# Broken supersymmetry in the radial oscillator

## 1. Premises and conventions

I take one nonrelativistic particle of mass $m$ in the isotropic potential $\tfrac12 m\omega^2r^2$, with $\omega>0$ and no spin-dependent term. I will factorise its radial Hamiltonian in two ways, decide for each whether supersymmetry is broken, and find the spectra of the partners.

Until Section 6 I use units with $\hbar=2m=1$. Writing the wave function as $u(r)/r$ times a spherical harmonic gives the radial Hamiltonian

$$h_l=-\frac{d^2}{dr^2}+\frac{l(l+1)}{r^2}+\frac{\omega^2r^2}{4},\qquad 0<r<\infty . \tag{1}$$

I work with real functions and the inner product $\langle u|v\rangle=\int_0^\infty uv\,dr$. In the algebra $l$ is any real number with $l\ge0$; its integer values are the angular momenta.

Near the origin the solutions of $h_lu=\varepsilon u$ behave as $r^{l+1}$ or as $r^{-l}$. I impose the first behaviour as the boundary condition, which for $l=0$ means $u(0)=0$. To build it in, I put $x=\omega r^2/2$ and let $h_l$ act on the space

$$\mathcal D_l=\left\{\,r^{l+1}e^{-x/2}P(x):\ P\text{ a polynomial}\,\right\}.$$

Every function in $\mathcal D_l$ is square integrable and vanishes at both ends of the half line. In Section 3 I find a complete orthonormal set of eigenfunctions inside $\mathcal D_l$. A symmetric operator with such a set has a unique self-adjoint extension, and that extension is what I mean by the Hamiltonian.

Since $dx/dr=\omega r$, the product rule gives, for any power $s$,

$$\frac{d}{dr}\left[r^se^{-x/2}P\right]=r^se^{-x/2}\left[\left(\frac sr-\frac{\omega r}{2}\right)P+\omega r\,P'\right]. \tag{2}$$

A prime on $P$ denotes $d/dx$.

## 2. Partners and zero modes

For a real superpotential $W(r)$ I define

$$C=\frac{d}{dr}+W,\qquad C^\dagger=-\frac{d}{dr}+W .$$

Multiplying out, with $\frac{d}{dr}(Wu)=W\frac{du}{dr}+\frac{dW}{dr}u$, gives the partner Hamiltonians

$$H_-=C^\dagger C=-\frac{d^2}{dr^2}+W^2-\frac{dW}{dr},\qquad H_+=CC^\dagger=-\frac{d^2}{dr^2}+W^2+\frac{dW}{dr}. \tag{3}$$

Integration by parts gives $\langle Cu|v\rangle-\langle u|C^\dagger v\rangle=[uv]_0^\infty$. This vanishes when $u$ and $v$ lie in spaces of the type $\mathcal D_l$. Suppose that $C$ maps the space of $H_-$ into that of $H_+$ and that $C^\dagger$ maps it back; I check this below for each $W$. Then both partners are symmetric, and

$$\langle u|H_-u\rangle=\|Cu\|^2\ge0,\qquad \langle v|H_+v\rangle=\|C^\dagger v\|^2\ge0 . \tag{4}$$

Let $u$ be a normalised eigenfunction of $H_-$ with eigenvalue $E>0$. Then

$$H_+(Cu)=C(C^\dagger C)u=E\,Cu,\qquad \|Cu\|^2=E . \tag{5}$$

So $Cu/\sqrt E$ is a normalised eigenfunction of $H_+$ with the same eigenvalue. The same argument with $C^\dagger$ leads from $H_+$ to $H_-$. The positive levels of the partners are therefore paired. At $E=0$ the image has zero norm, and the state has no partner.

To state this as a symmetry, I introduce on two-component functions

$$Q=\begin{pmatrix}0&0\\ C&0\end{pmatrix},\qquad Q^2=0,\qquad QQ^\dagger+Q^\dagger Q=\begin{pmatrix}H_-&0\\0&H_+\end{pmatrix}.$$

I call supersymmetry *unbroken* if some normalisable state is annihilated by both $Q$ and $Q^\dagger$, and *broken* otherwise. The components of such a state obey $C\phi_-=0$ and $C^\dagger\phi_+=0$. Each of these first-order equations has a one-dimensional space of solutions,

$$\phi_\mp(r)\propto\exp\left(\mp\int^rW\,dr'\right). \tag{6}$$

The question is thus whether one of the two functions (6) is square integrable.

## 3. The unbroken factorisation

I begin with

$$W=\frac{\omega r}{2}-\frac{l+1}{r},$$

and call the corresponding operator $B_l$. Here

$$W^2=\frac{\omega^2r^2}{4}-\omega(l+1)+\frac{(l+1)^2}{r^2},\qquad \frac{dW}{dr}=\frac\omega2+\frac{l+1}{r^2}.$$

Inserting these in (3) and comparing with (1) gives

$$B_l^\dagger B_l=h_l-\omega\left(l+\tfrac32\right),\qquad B_lB_l^\dagger=h_{l+1}-\omega\left(l+\tfrac12\right). \tag{7}$$

From (2), with $\omega r^2=2x$,

$$B_l\left[r^{l+1}e^{-x/2}P\right]=\omega\,r^{l+2}e^{-x/2}P', \tag{8}$$

$$B_l^\dagger\left[r^{l+2}e^{-x/2}P\right]=r^{l+1}e^{-x/2}\left[(2x-2l-3)P-2xP'\right]. \tag{9}$$

Hence $B_l$ maps $\mathcal D_l$ into $\mathcal D_{l+1}$ and $B_l^\dagger$ maps it back, as Section 2 requires. By (8), $B_l$ annihilates $r^{l+1}e^{-x/2}$, which belongs to $\mathcal D_l$. This is a normalisable zero mode, so supersymmetry is unbroken.

**The ladder.** The first relation in (7), written for $l+1$, is $B_{l+1}^\dagger B_{l+1}=h_{l+1}-\omega(l+\tfrac52)$. Subtracting it from the second gives

$$B_lB_l^\dagger=B_{l+1}^\dagger B_{l+1}+2\omega . \tag{10}$$

This is shape invariance: the partner is the original operator with a shifted parameter, plus a constant. If $v$ is an eigenfunction of $B_{l+1}^\dagger B_{l+1}$ with eigenvalue $E$, then by (10) it is an eigenfunction of $B_lB_l^\dagger$ with eigenvalue $E+2\omega$. By the pairing, $B_l^\dagger v$ is an eigenfunction of $B_l^\dagger B_l$ with eigenvalue $E+2\omega$.

Starting from the zero mode with parameter $l+n$ and taking this step $n$ times, I obtain

$$u_{n,l}\propto B_l^\dagger B_{l+1}^\dagger\cdots B_{l+n-1}^\dagger\left[r^{l+n+1}e^{-x/2}\right],\qquad B_l^\dagger B_l\,u_{n,l}=2n\omega\,u_{n,l}, \tag{11}$$

for $n=0,1,2,\dots$ By (9) each step raises the degree of the polynomial by one, so the polynomial in $u_{n,l}$ has degree $n$.

**Completeness.** Eigenfunctions of a symmetric operator with different eigenvalues are orthogonal. The change of variable

$$r^{2l+2}\,dr=\tfrac12\,(2/\omega)^{l+3/2}\,x^{l+1/2}\,dx$$

shows that the polynomials are orthogonal with the weight $x^\alpha e^{-x}$, where $\alpha=l+\tfrac12$. Orthogonal polynomials are fixed by their weight up to constant factors, so these are the Laguerre polynomials $L_n^{\alpha}$. I use the convention in which the coefficient of $x^n$ is $(-1)^n/n!$ and the weighted squared norm is $\Gamma(n+\alpha+1)/n!$. The normalised eigenfunctions are then

$$u_{n,l}=\left[\frac{2\,(\omega/2)^{l+3/2}\,n!}{\Gamma(n+l+\frac32)}\right]^{1/2}r^{l+1}e^{-x/2}L_n^{l+1/2}(x). \tag{12}$$

For $\alpha>-1$ the Laguerre polynomials are complete in the space of functions square integrable with this weight. The ladder has therefore missed no level. Adding back the constant in (7) gives the whole spectrum of $h_l$, each level simple:

$$\varepsilon_{n,l}=\omega\left(2n+l+\tfrac32\right). \tag{13}$$

For the unbroken pair, (7) and (13) give

$$E_n^{-}=2n\omega,\qquad E_n^{+}=2(n+1)\omega . \tag{14}$$

The pairing (5) fixes the action of $B_l$ and $B_l^\dagger$ up to a sign. By (9), $B_l^\dagger$ keeps the sign of the leading coefficient while raising the degree, whereas the leading coefficient in (12) alternates with $n$. The sign is therefore negative:

$$B_l^\dagger u_{n,l+1}=-\sqrt{2\omega(n+1)}\;u_{n+1,l},\qquad B_l\,u_{n,l}=-\sqrt{2\omega n}\;u_{n-1,l+1}. \tag{15}$$

For $n=0$ the right side of the second relation is zero.

## 4. The broken factorisation

Now I reverse the sign of the $1/r$ term and take

$$W=\frac{\omega r}{2}+\frac kr,\qquad k\ge1 .$$

I call the corresponding operator $A_k$. This time

$$W^2=\frac{\omega^2r^2}{4}+\omega k+\frac{k^2}{r^2},\qquad \frac{dW}{dr}=\frac\omega2-\frac{k}{r^2}.$$

The coefficient of $1/r^2$ in (3) is $k^2+k$ for $H_-$ and $k^2-k$ for $H_+$, so

$$A_k^\dagger A_k=h_k+\omega\left(k-\tfrac12\right),\qquad A_kA_k^\dagger=h_{k-1}+\omega\left(k+\tfrac12\right). \tag{16}$$

The partners have angular momenta $k$ and $k-1$. The premise $k\ge1$ keeps both within the range $l\ge0$ of Section 1.

**No zero mode.** Since $\int^rW\,dr'=\omega r^2/4+k\ln r$ up to a constant, the candidates (6) are

$$\phi_-\propto r^{-k}e^{-\omega r^2/4},\qquad \phi_+\propto r^{k}e^{+\omega r^2/4}. \tag{17}$$

The square of $\phi_-$ behaves as $r^{-2k}$ at the origin, and its integral diverges there because $2k\ge2$. The function $\phi_+$ grows without bound at infinity. Neither is normalisable, so supersymmetry is broken.

The difference from Section 3 lies in the sign of $W$. There $W$ runs from negative to positive values, and $\exp(-\int^r W\,dr')$ rises to a maximum and falls again. Here $W$ is positive on the whole half line, so both candidates are monotonic, and each diverges at one end.

**The boundary condition is respected.** To use the pairing I must check that the operators connect the right spaces. From (2),

$$A_k\left[r^{k+1}e^{-x/2}P\right]=r^{k}e^{-x/2}\left[(2k+1)P+2xP'\right], \tag{18}$$

$$A_k^\dagger\left[r^{k}e^{-x/2}P\right]=\omega\,r^{k+1}e^{-x/2}\left[P-P'\right]. \tag{19}$$

So $A_k$ maps $\mathcal D_k$ into $\mathcal D_{k-1}$ and $A_k^\dagger$ maps it back. This includes $k=1$, where the image under $A_1$ vanishes linearly at the origin and meets the condition $u(0)=0$.

If $P$ has degree $n$, the map (18) multiplies its leading coefficient by $2n+2k+1$, and the map (19) multiplies it by $\omega$. Both factors are positive. Both maps therefore preserve the degree and annihilate no nonzero function, in contrast to (8).

**The spectrum.** I eliminate $h_k$ and $h_{k-1}$ from (16) with the first relation in (7). The constants add to $\omega(k-\tfrac12)+\omega(k+\tfrac32)$ for $H_-$ and to $\omega(k+\tfrac12)+\omega(k+\tfrac12)$ for $H_+$. These sums are equal:

$$A_k^\dagger A_k=B_k^\dagger B_k+\omega(2k+1),\qquad A_kA_k^\dagger=B_{k-1}^\dagger B_{k-1}+\omega(2k+1). \tag{20}$$

By (11), $B_l^\dagger B_l$ has the spectrum $2n\omega$ for every $l\ge0$. Hence

$$\boxed{E_n^-=E_n^+=\omega\,(2n+2k+1),\qquad n=0,1,2,\dots} \tag{21}$$

The partners share every level, the lowest included. The ground energy $\omega(2k+1)$ is positive, in agreement with (4) and the absence of a zero mode. The result holds for $\omega>0$, real $k\ge1$ and the boundary condition of Section 1.

**The eigenfunctions.** By (16) the eigenfunctions of $H_-$ are $u_{n,k}$ and those of $H_+$ are $u_{n,k-1}$. The levels are simple, so (5) makes $A_ku_{n,k}$ a multiple of $u_{n,k-1}$, with a factor of modulus $\sqrt{E_n^\pm}$. The factor is positive, because (18) and (19) keep both the degree and the sign of the leading coefficient:

$$A_k\,u_{n,k}=\sqrt{\omega(2n+2k+1)}\;u_{n,k-1},\qquad A_k^\dagger u_{n,k-1}=\sqrt{\omega(2n+2k+1)}\;u_{n,k}. \tag{22}$$

For $\alpha>-1$, $L_n^\alpha$ has $n$ simple positive zeros, so $n$ counts the radial nodes. Broken partners have the same number of nodes. By (15), unbroken partners differ by one node.

## 5. Why shape invariance does not give $2n\omega$ for integer $k$

The broken family is shape invariant too. Writing the first relation in (16) for $k-1$ and subtracting it from the second gives, as an identity between differential expressions,

$$A_kA_k^\dagger=A_{k-1}^\dagger A_{k-1}+2\omega .$$

This is (10) with $l=-k-1$, since that substitution turns $B_l$ into $A_k$. The construction (11) is purely algebraic, so with $l=-k-1$ it still produces solutions of the differential equation $A_k^\dagger A_k\,u=2n\omega\,u$. For integer $k$ the levels (21) are odd multiples of $\omega$, so I need to see why these solutions do not contradict (21).

By (9) they have the form $r^{-k}e^{-x/2}P(x)$. Each operator $B_{l+j}^\dagger$ in the chain multiplies the constant term of the polynomial by $-(2l+2j+3)=2k-1-2j$. Starting from the polynomial $1$, I get

$$P(0)=\prod_{j=0}^{n-1}(2k-1-2j).$$

For integer $k$ every factor is odd, so $P(0)\ne0$. Each of these solutions then diverges as $r^{-k}$ and fails to be normalisable, like $\phi_-$. Shape invariance fixes the step of the ladder, but does not ensure the boundary condition at the origin. The identities (20) give the spectrum instead, by relating each broken partner to an unbroken problem.

## 6. Both factorisations on one pair of series

With $l=k-1$, the unbroken pair (7) involves $h_{k-1}$ and $h_k$, the same two operators as the broken pair (16). Whether supersymmetry is broken is thus a property of the chosen factorisation. The broken one matches $u_{n,k}$ with $u_{n,k-1}$. The unbroken one matches $u_{n,k}$ with $u_{n+1,k-1}$ and leaves $u_{0,k-1}$ without a partner.

In the sums of the two operators the derivatives and the $1/r$ terms cancel:

$$A_k+B_{k-1}^\dagger=A_k^\dagger+B_{k-1}=\omega r .$$

I now restore the units. Energies take a factor $\hbar$, and lengths are measured by $b=\sqrt{\hbar/m\omega}$, which was $\sqrt{2/\omega}$ above. Applying the first sum to $u_{n,k}$ and using (15) and (22) gives

$$r\,u_{n,k}=b\left[\sqrt{n+k+\tfrac12}\;u_{n,k-1}-\sqrt{n+1}\;u_{n+1,k-1}\right]. \tag{23}$$

A state of the series $k$ therefore has two nonzero radial dipole integrals with the series $k-1$, one with its broken partner and one with its unbroken partner. Comparison with (21) and (14) shows that the square of each is $b^2E/2\hbar\omega$, where $E$ is the common eigenvalue of that pair.

Applying the second sum to $u_{n,l}$, with $k=l+1$, gives for every $l\ge0$

$$r\,u_{n,l}=b\left[\sqrt{n+l+\tfrac32}\;u_{n,l+1}-\sqrt n\;u_{n-1,l+1}\right].$$

The two terms are orthogonal, so the squared norm is

$$\langle r^2\rangle_{n,l}=b^2\left(2n+l+\tfrac32\right). \tag{24}$$

## 7. Illustration: the d and p series of a model sodium cluster

I model a Na cluster of $N=$ 20 atoms by $N$ independent electrons in the oscillator potential. I assume the free-electron mass and a volume per electron equal to that of a sphere of assumed radius $r_s=$ 0.2 nm. The cluster radius is then $R=r_sN^{1/3}=$ 0.543 nm. I fix $\omega$ by the further assumption that the electrons have the mean square radius $3R^2/5$ of a uniform sphere. The numbers below belong to this model.

I label a level by $n+1$ and the letter s, p or d for $l=0,1,2$. With spin, each level holds $2(2l+1)$ electrons. By (13) the filled levels are 1s with 2 electrons, 1p with 6, and the degenerate 1d and 2s with 12 together. Averaging (24) over them gives

$$\overline{r^2}=\frac{b^2}{N}\left(2\cdot\tfrac32+6\cdot\tfrac52+12\cdot\tfrac72\right)=3b^2 .$$

Setting this equal to $3R^2/5$ gives $b=R/\sqrt5=$ 0.243 nm and $\hbar\omega=\hbar^2/mb^2=$ 1.29 eV.

The d and p series form the broken pair with $k=2$. By (16), $H_-$ is the d Hamiltonian raised by $\tfrac32\hbar\omega=$ 1.94 eV, and $H_+$ is the p Hamiltonian raised by $\tfrac52\hbar\omega=$ 3.23 eV. The two shifts differ by $\hbar\omega$, which cancels the gap between the d and p levels of equal $n$. By (21) both partners have the levels $(2n+5)\hbar\omega$.

The same two series form the unbroken pair with $l=1$. By (7), the p Hamiltonian is now lowered by $\tfrac52\hbar\omega$ and the d Hamiltonian by $\tfrac32\hbar\omega$. The table lists the levels (13), measured from the bottom of the well, and the partner levels (21) and (14), all in eV.

| $n$ | p level | d level | broken, p and d | unbroken, p | unbroken, d |
|---|---|---|---|---|---|
| 0 | 3.23 | 4.52 | 6.46 | 0 | 2.59 |
| 1 | 5.82 | 7.11 | 9.05 | 2.59 | 5.17 |
| 2 | 8.40 | 9.70 | 11.63 | 5.17 | 7.76 |

In the unbroken factorisation 1p stands alone at zero, and 1d is paired with 2p at $2\hbar\omega=$ 2.59 eV. In the broken one there is no level at zero, and 1d is paired with 1p at the ground energy $5\hbar\omega=$ 6.46 eV.

Compared with the unbroken partner potentials, the broken ones lie higher and have nearly equal minima. The figure shows all four against $r$, centrifugal term and shift included, for $\hbar\omega=$ 1.29 eV and $b=$ 0.243 nm, with horizontal lines at the levels $0$, $2\hbar\omega$ and $5\hbar\omega$. Only the unbroken p potential dips below zero, and it alone holds a zero mode.

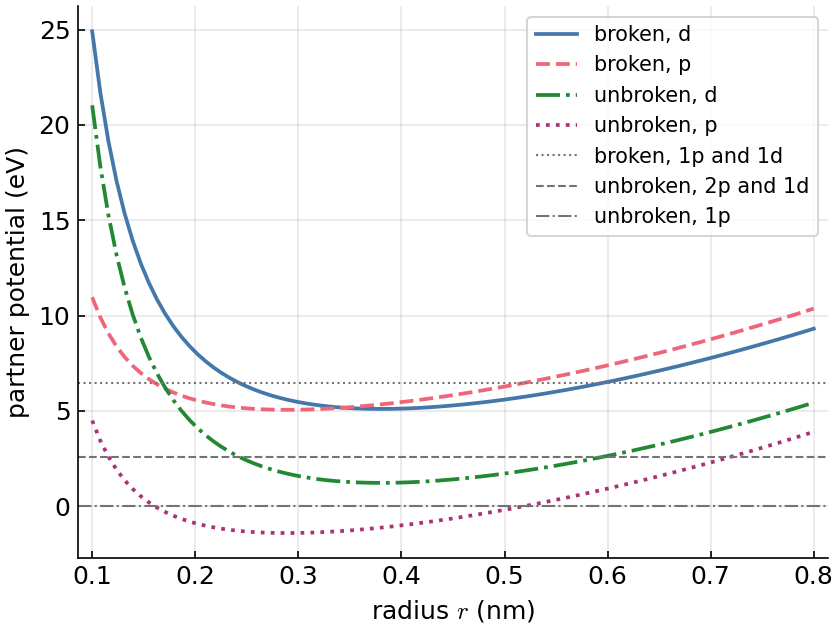

By (23), the radial dipole integrals of 1d with these two partners are $\langle 1\mathrm p|r|1\mathrm d\rangle=b\sqrt{5/2}=$ 0.384 nm and $\langle 2\mathrm p|r|1\mathrm d\rangle=-b=$ −0.243 nm. Their squares stand in the ratio $5/2$, which is the ratio of the broken to the unbroken eigenvalue of the 1d state.